# Spacer shape and pitch walking in self-aligned double patterning

**Lecturer.** We work in the cross-section of long parallel lines. Mandrels of width $C$ (their critical dimension, CD) and height $H$ repeat with pitch $P$ on a flat floor. Their walls are vertical and their corners square. A conformal film of thickness $t$ covers everything, with $P-C>2t$, so that a gap stays open between neighbouring mandrels. An etch then lowers every film surface that faces upward by a depth $e$, straight down, and leaves mandrel and floor unchanged. We take $t\le e<H$. Finally the mandrels are removed and the film that remains, the spacers, keeps its shape.

I measure $x$ outward from a mandrel wall and $y$ upward from the floor.

## Problem 1: The film before the etch

*Find the height $h_0(x)$ of the film's outer surface for $0\le x\le t$.*

**Student.** Thickness $t$ on the top, thickness $t$ on the side. So the outer corner is a square corner at $(t,\,H+t)$.

**Lecturer.** How far is that point from the mandrel?

**Student.** The nearest mandrel point is the corner $(0,H)$, so the distance is $\sqrt2\,t$. That is too far.

**Lecturer.** Conformal means that each point of the outer surface lies at distance $t$ from the nearest point of the surface being coated.

**Solution.** For $x>0$ and $y>H$ the nearest mandrel point is the corner $(0,H)$. The floor is farther away than $t$, because $y>H>t$. So is the neighbouring mandrel, because $P-C-x>t$ when $x\le t$. Hence $x^2+(y-H)^2=t^2$, and

$$h_0(x)=H+\sqrt{t^2-x^2},\qquad 0\le x\le t .$$

This is a quarter circle. It joins the flat film at height $H+t$ above the mandrel to the vertical film wall at $x=t$. Between the film walls, the floor carries a flat layer of thickness $t$.

## Problem 2: The film after the etch

*Find the new profile $h(x)$, the height of the spacer and the width of its foot.*

**Solution.** Each column of film loses the height $e$ from its top. The flat layers on the mandrel and on the floor have thickness $t\le e$, so they are gone. Beside the wall there remains

$$h(x)=H-e+\sqrt{t^2-x^2},\qquad 0\le x\le t .$$

At $x=0$ the height is $H+t-e$. At $x=t$ it is $H-e$, which is positive. Every column out to $x=t$ therefore still stands on the floor, and the foot width is $t$.

**Student.** I don't trust the foot. You etched more than a full film thickness, and the outer wall was exposed the whole time. Why didn't it move?

**Lecturer.** Look at the motion along the surface normal. Let the normal make an angle $\theta$ with the vertical. A small descent $\mathrm de$ moves the surface along its normal by $\cos\theta\,\mathrm de$. On the original arc $\sin\theta=x/t$, so

$$\cos\theta=\sqrt{1-x^2/t^2}.$$

This is 1 at the top of the arc and 0 where the arc meets the wall. A vertical wall has a horizontal normal and does not recede.

**Student.** So the arc slides down without changing its radius?

**Lecturer.** Yes. Its centre moves from $(0,H)$ to $(0,H-e)$. The spacer's highest point ends up $e-t$ below the top of the mandrel.

## Problem 3: Width at a given height

*Find the spacer width $w(y)$ and the cross-sectional area $A$.*

**Solution.** Below $y=H-e$ the outer wall is straight and $w=t$. Above it, set $h(x)=y$ and solve for $x$:

$$w(y)=\sqrt{t^2-(y-H+e)^2},\qquad H-e\le y\le H+t-e .$$

The area is the integral of the column heights:

$$A=\int_0^t h(x)\,\mathrm dx=t(H-e)+\frac{\pi t^2}{4}.$$

**Student.** Can I check that without redoing the integral?

**Lecturer.** Set $e=0$ to get the area beside the wall before the etch, $tH+\pi t^2/4$. The difference is $te$: a strip of width $t$ lost the height $e$.

**Student.** And if somebody etches past $e=H$?

**Lecturer.** Then the straight wall has vanished and the arc itself meets the floor. For $H<e<H+t$, put $y=0$ into the arc formula. The foot width becomes

$$w_0=\sqrt{t^2-(e-H)^2},$$

which is smaller than $t$. The condition $e<H$ is what protects the line width.

## Problem 4: The two kinds of space

*Return to $t\le e<H$ and remove the mandrels. Find the spaces at the foot and the pitch walk.*

**Solution.** Each period $P$ now holds two lines of width $t$. One space is where the mandrel stood, with width $C$. The other is what remains of the period:

$$S_1=C,\qquad S_2=P-C-2t .$$

I define the pitch walk as the magnitude of the difference between neighbouring spaces. With its sign kept, the difference is

$$W=S_1-S_2=2C+2t-P,$$

and the pitch walk is $|W|$.

**Student.** "Pitch" should mean centre to centre. You subtracted spaces.

**Lecturer.** Work out the centre distances.

**Student.** Across the old mandrel it is $C+t$. Across the other gap it is $P-C-t$. The difference is $2C+2t-P$. Fine, it's the same, because the lines have equal width.

**Lecturer.** Now suppose you measure at a height $y$ on the shoulder.

**Student.** The mandrel side is vertical, so that space is still $C$. The outer sides have drawn back, so the other space is $P-C-2w(y)$. Then the difference is

$$W(y)=2C+2w(y)-P .$$

So the answer depends on the height at which I measure!

**Lecturer.** On the shoulder it does. Along the straight wall, $w=t$ and the foot value holds.

## Problem 5: Balance

*Find the condition for zero pitch walk at the foot, and the condition for equal lines and spaces.*

**Solution.** Zero walk requires $W=0$:

$$C+t=\frac P2 .$$

This is one equation for two lengths. Equal lines and spaces also require the line width to equal the space width, $t=C$. Together they give

$$C=t=\frac P4 .$$

**Student.** So I could have zero walk and still have the wrong lines.

**Lecturer.** Yes. Any pair with $C+t=P/2$ spaces the line centres evenly, while the line width is whatever $t$ is.

**Student.** What do small errors do?

**Lecturer.** Start from a balanced design and change $C$ by $\delta C$ and $t$ by $\delta t$. With $P$ fixed, $W=2\,\delta C+2\,\delta t$, so

$$|W|\le 2|\delta C|+2|\delta t| .$$

Errors of the same sign reach this bound. Equal errors of opposite sign cancel in $W$, but the line width is still off by $\delta t$.

## Problem 6: A TiO₂ spacer on amorphous silicon

*Amorphous Si mandrels carry a conformal TiO₂ film. All dimensions are assumed values of a model stack: $P=$ 80 nm, $H=$ 60 nm, $C=$ 21.5 nm, $t=$ 20 nm and $e=$ 26 nm. Find the spacer shape and the pitch walk, then correct the walk.*

**Student.** Where do titanium dioxide and silicon enter? I see five lengths.

**Lecturer.** Through the premises. The etch is assumed to remove TiO₂ and spare the silicon and the floor. The mandrel removal is assumed to take the silicon and spare the TiO₂. Given that, the lengths settle the shape.

**Solution, shape.** The lengths satisfy $t\le e<H$ and $P-C>2t$. The spacer is 54.0 nm high at its mandrel side. Its outer wall is straight up to 34.0 nm, and its foot is 20 nm wide. Half a film thickness above the start of the shoulder, at $y=$ 44.0 nm, the width is 17.3 nm. The cross-sectional area is 994 nm².

**Solution, walk.** At the foot the spaces are $S_1=$ 21.5 nm and $S_2=$ 18.5 nm. The pitch walk is 3.0 nm, with the wider space where the mandrel stood.

**Student.** And at the shoulder height you just used?

**Lecturer.** There $W(y)=$ -2.4 nm. The sign has reversed: at that height the wider space is the other one. A reported walk needs its measuring height beside it.

The difference $W(y)$ stays at its foot value all the way up the straight wall, then falls ever more steeply on the shoulder and passes through zero. It is plotted against the measuring height $y$ for the stack as built, with $P=$ 80 nm, $H=$ 60 nm, $C=$ 21.5 nm, $t=$ 20 nm and $e=$ 26 nm held fixed.

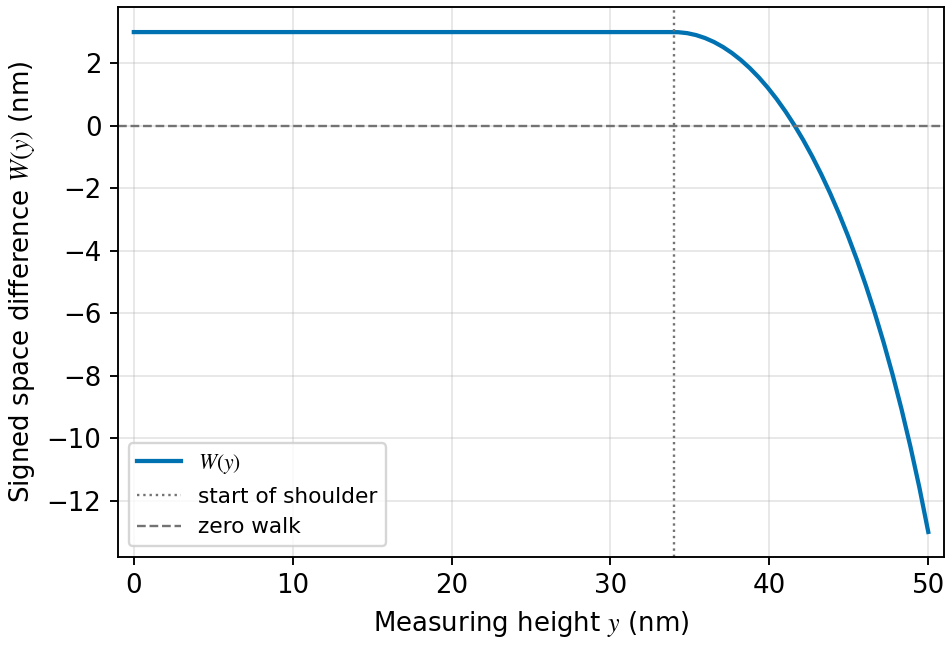

**Student.** Back to the foot, then. I'd thin the film until the walk is gone.

**Lecturer.** With $C$ fixed you need $t=P/2-C$. Compare that with narrowing the mandrel to $P/4$ at the original film thickness:

| Case | $C$ (nm) | Line $t$ (nm) | $S_1$ (nm) | $S_2$ (nm) | Walk (nm) |
|---|---|---|---|---|---|
| As built | 21.5 | 20.0 | 21.5 | 18.5 | 3.0 |
| Thinner film | 21.5 | 18.5 | 21.5 | 21.5 | 0 |
| Narrower mandrel | 20.0 | 20.0 | 20.0 | 20.0 | 0 |

**Student.** Both remove the walk, but my thinner film leaves lines narrower than the spaces.

**Lecturer.** The film here already had the thickness $P/4$. The error was in the mandrel, and correcting the mandrel restores both conditions.

**Student.** How tightly must I hold the mandrel?

**Lecturer.** Assume a permitted walk of 2 nm and a film error of at most 0.4 nm. The bound of Problem 5 then leaves $|\delta C|\le$ 0.6 nm. The mandrel as built is off by 1.5 nm, so it fails.

**Student.** One last attempt. Keep the wide mandrel and etch longer, so that the lines shrink.

**Lecturer.** Try an assumed depth of 72 nm, which exceeds $H$. The foot shrinks to 16.0 nm. Putting that width in place of $t$ gives $W=$ -5.0 nm.

**Student.** The walk is larger than before, with the opposite sign, and the spacer is only 8.0 nm high.

**Lecturer.** So keep $e$ between $t$ and $H$, and set the balance with $C=t=P/4$.